Gas-diffusion filter for pattern loading

A surface carries alternating blocks of SiO₂ and passivated Cu. Trimethylaluminium (TMA) reaches it through a gas layer and is taken up faster on SiO₂. The faster blocks deplete the gas above them, and lateral diffusion refills it from above the slower blocks. This guide derives how much depletion survives as a function of the pattern's pitch. At each "Predict" line, stop and write down an answer before reading on.

1. Premises and conventions

The surface is the flat plane z = 0, and z points into the gas. Nothing varies along y. The gas layer occupies 0 < z < d, and at z = d the TMA concentration is held at c_b.

(a) TMA is dilute in a stagnant process gas at uniform temperature and pressure. Its diffusion coefficient D is constant, and it does not react in the gas.

(b) The mean free path is short compared with d and with 1/q, where q = 2π/P and P is the pitch. Fick's law then applies on both lengths.

(c) The surface takes up TMA at the rate k(x) c(x,0) per unit area, with the uptake velocity

  k(x) = k₀ + k₁ cos(qx), 0 ≤ k₁ ≪ k₀.

(d) Uptake in atomic layer deposition is self-limiting, so k falls as reactive sites fill. We consider a part of the pulse in which few sites are filled, so that k is constant in time, and in which the gas has already settled to a steady state.

In the steady state Fick's law and conservation of TMA give

  ∂²c/∂x² + ∂²c/∂z² = 0.

The flux in the +z direction is −D ∂c/∂z, so the flux towards the surface is +D ∂c/∂z. The conditions at the two planes are therefore

  D ∂c/∂z = k(x) c at z = 0,
  c = c_b at z = d.

These equations have one solution of period P. The difference w of two solutions vanishes at z = d and obeys the same surface condition. Multiplying its Laplace equation by w and integrating over one period gives

  D ∫∫ |∇w|² dx dz + ∫ k w² dx = 0 (the second integral at z = 0).

Neither term can be negative, so w is constant, and its value at z = d makes it zero. Since k(x) is even, c(x,z) and c(−x,z) solve the same problem and must coincide. The solution therefore contains cosines and no sines.

2. The uniform surface

Predict: if k₁ = 0, what shape does the concentration have between the surface and z = d?

With no dependence on x, Laplace's equation becomes c″ = 0, so the profile is a straight line. Call its surface value s₀. The surface condition fixes the slope at k₀s₀/D, hence

  c₀(z) = s₀ (1 + k₀z/D).

Setting c₀(d) = c_b gives

  s₀ = c_b / (1 + k₀d/D).

The ratio k₀d/D compares the uptake velocity k₀ with D/d, the velocity at which the layer supplies TMA.

3. How a ripple lives in the gas

Now switch on a small k₁. To first order in k₁ the surface forcing contains one wave number, so we write

  c(x,z) = c₀(z) + c₁(z) cos(qx),

with c₁ proportional to k₁.

Predict: c₁ must vanish at z = d. Does it approach zero along a straight line, as a uniform disturbance would?

Substituting into Laplace's equation gives

  c₁″ = q² c₁.

The solutions are hyperbolic functions. The combination that vanishes at z = d is

  c₁(z) = a sinh[q(d − z)] / sinh(qd),

where a = c₁(0) is the ripple amplitude at the surface. It is curved because TMA also moves sideways. Differentiating at the surface,

  c₁′(0) = −a q coth(qd).

For a positive ripple, diffusion thus carries TMA away from the crest. We define the lateral and vertical exchange velocity

  G(q) = D q coth(qd).

A surface ripple of amplitude a produces a diffusive flux towards the surface of amplitude −G a.

4. The surface balance

Insert the sum into the surface condition:

  D c₀′(0) + D c₁′(0) cos(qx) = [k₀ + k₁ cos(qx)] [s₀ + a cos(qx)].

The right-hand side expands to

  k₀s₀ + (k₀a + k₁s₀) cos(qx) + k₁a cos²(qx).

Because a is proportional to k₁, the last term is of second order and is dropped. The constant terms reproduce section 2. The cosine terms give

  −G a = k₀ a + k₁ s₀.

Predict: what is the sign of a, and which two velocities resist the ripple?

Solving for the ratio gives the result:

  a/s₀ = −k₁ / [k₀ + D q coth(qd)].

The sign is negative: concentration is lowest where uptake is fastest. Two velocities add in the denominator. The term k₀ acts because a depleted place also consumes less. The term G acts because diffusion refills it. To this order s₀ is also the mean surface concentration, since the cosine averages to zero.

5. How small must the contrast be?

A selective surface may have a large contrast between its two materials. We therefore bound the error of the linear step, for any even periodic k(x) ≥ 0 with mean k₀. Write

  k(x) = k₀ + δ(x), K = largest value of |δ(x)|,
  c(x,0) = s [1 + u(x)],

where s is now the true mean surface concentration and u has zero mean.

Expand u in harmonics cos(nqx), n ≥ 1. Section 3 applies to each harmonic with q replaced by nq. Dividing the surface condition by s gives, for each n ≥ 1,

  Bₙ uₙ = −[δ]ₙ − [δu]ₙ, Bₙ = k₀ + D n q coth(nqd),

where [f]ₙ is the coefficient of cos(nqx) in f. The linear theory keeps the first term on the right. Call its answer v, so that vₙ = −[δ]ₙ/Bₙ.

The function q coth(qd) increases with q, because its derivative is

  [½ sinh(2qd) − qd] / sinh²(qd),

and sinh(y) > y for y > 0. Hence every Bₙ is at least B₁ = k₀ + G(q).

Let ‖f‖ be the root-mean-square of f over one period. Removing the mean of a function cannot increase its root-mean-square, so

  ‖u − v‖ ≤ ‖δu‖/B₁ ≤ η ‖u‖, η = K / [k₀ + G(q)].

Also ‖u‖ ≤ ‖v‖ + ‖u − v‖ ≤ ‖v‖ + η‖u‖. For η < 1 this gives ‖u‖ ≤ ‖v‖/(1 − η), and therefore

  ‖u − v‖ ≤ [η/(1 − η)] ‖v‖.

Predict: for the cosine pattern, what familiar quantity is η?

There K = k₁, so η is the magnitude of the result in section 4. A small predicted ripple certifies its own linearisation. Since η < k₁/k₀, the premise k₁ ≪ k₀ is sufficient. The bound shows that the weaker condition k₁ ≪ k₀ + G(q) also suffices for the concentration ripple.

6. Reading the filter from coarse to fine pitch

Predict: what should the formula become when the blocks are much wider than the gas layer is thick?

For qd → 0, q coth(qd) → 1/d, and

  a/s₀ → −k₁ / (k₀ + D/d).

This can be checked against the uniform surface. Differentiating the logarithm of s₀ gives

  d(ln s₀)/dk₀ = −1 / (k₀ + D/d).

Multiplying by a small change k₁ reproduces the coarse-pitch limit. Each wide block then behaves like a uniform surface with its own uptake velocity.

For qd ≫ 1, coth(qd) → 1. If in addition Dq ≫ k₀,

  a/s₀ → −k₁/(Dq) = −k₁P/(2πD).

The layer thickness has dropped out, and the ripple is proportional to the pitch. Between the limits, G(q) rises steadily with q, so the magnitude of the ripple falls steadily as the pitch shrinks. The gas is a low-pass filter for loading. This conclusion holds for pitches that still satisfy premise (b).

Predict: does the difference in deposition rate between the blocks also fade at fine pitch?

The rate is k(x)c(x,0). To first order in k₁, its modulation relative to its mean is the sum of the two relative modulations:

  k₁/k₀ − k₁/(k₀ + G) = (k₁/k₀) · G/(k₀ + G).

At fine pitch G/(k₀ + G) → 1, and the rate modulation approaches k₁/k₀. What fades is the unequal TMA concentration at the surface. The contrast in surface reactivity remains and is expressed more fully.

7. Numerical illustration: TMA over SiO₂ and passivated Cu

Take flush blocks of equal width, with a SiO₂ block centred at x = 0. We compare pitches of 16 mm and 8 mm under a gas layer of thickness 10 mm at 450 K. The model uses these assumed parameters:

  diffusion coefficient of TMA: D = 50 cm²/s
  uptake velocity on SiO₂: k_S = 0.5 m/s
  uptake velocity on passivated Cu: k_C = 0.05 m/s
  concentration at z = d: c_b = 10¹⁹ m⁻³
  reactive sites: N = 4 nm⁻², with one site used per TMA molecule

First check the premises. For a TMA monomer of mass 72 amu, the mean thermal speed is v = √(8k_BT/πm) = 364 m/s. The elementary kinetic estimate D = vλ/3 gives a mean free path λ = 0.0412 mm. At the finer pitch qλ = 0.0324, and λ/d = 0.00412, so premise (b) is met for the fundamental ripple.

For premise (d), compare two times. With no uptake, the slowest transient in the layer is cos(πz/2d), which decays in the time 4d²/(π²D) = 8.11 ms. Uptake and lateral variation add further loss and cannot slow the decay. The surface concentration cannot exceed c_b, so filling the SiO₂ sites takes at least N/(k_S c_b) = 800 ms. The steady ripple is evaluated between these two times, while few sites are filled.

Next find the fundamental of the block pattern. Its mean and half-difference are

  k₀ = (k_S + k_C)/2 = 0.275 m/s,
  Δ = (k_S − k_C)/2 = 0.225 m/s.

The deviation from the mean is +Δ over SiO₂ and −Δ over Cu. Projecting it on cos(qx) gives

  k₁ = 4Δ/π = 0.286 m/s.

This k₁ is not small compared with k₀, so we rely on the weaker condition of section 5. In the linear theory each harmonic responds separately, and the fundamental follows the formula of section 4.

Predict: halving the pitch doubles q. By what factor should the ripple shrink?

Pitch 16 mm:
  G = 1.97 m/s
  a/s₀ = −k₁/(k₀ + G) = −12.8 %

Pitch 8 mm:
  G = 3.93 m/s
  a/s₀ = −k₁/(k₀ + G) = −6.82 %

The ripple shrinks by a factor of 1.88. This is less than 2, because k₀ in the denominator does not change with pitch.

The linear formula is compared with its fine-pitch and coarse-pitch limits from section 6 by plotting the magnitude of a/s₀ against P, with d = 10 mm and D, k₀ and k₁ held at the values above. The ripple follows the fine-pitch line at small P and levels off towards 37.0 % at large P. At both marked pitches it lies below the two limits and closer to the fine-pitch one.

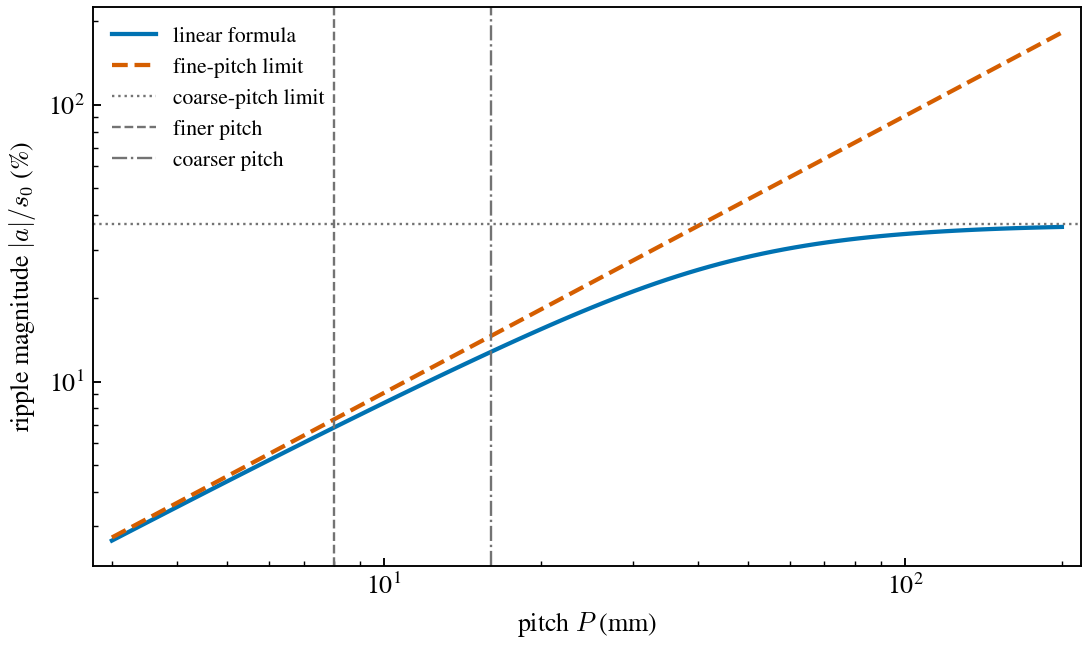

The error bound covers this strong contrast. For the blocks K = Δ and ‖δ‖ = Δ, so ‖v‖ ≤ η. A cosine of amplitude A has root-mean-square A/√2, so the error in the fundamental amplitude is at most √2 η²/(1 − η). This equals 1.59 percentage points at the coarser pitch and 0.428 at the finer one.

A direct solution tests the result. Write c(x,0) as a sum of sₙ exp(inqx). The coupled surface balances are

  (k₀ + Gₙ) sₙ + Σ_{m≠n} b_{n−m} s_m = (D/d) c_b for n = 0, and 0 otherwise,

with Gₙ = D|n|q coth(|n|qd) for n ≠ 0, G₀ = D/d, and b_j = 2Δ sin(jπ/2)/(πj). Solving them for n = −10 to 10 gives the fundamental 2s₁/s₀, where s₀ is now the true mean. It is −12.80 % at the coarser pitch and −6.819 % at the finer one. Both agree with the linear formula to within one per cent of the ripple.

In this model, then, the fundamental ripple lowers the TMA concentration at the surface over the SiO₂ blocks at both pitches, and this ripple is smaller for the finer pattern.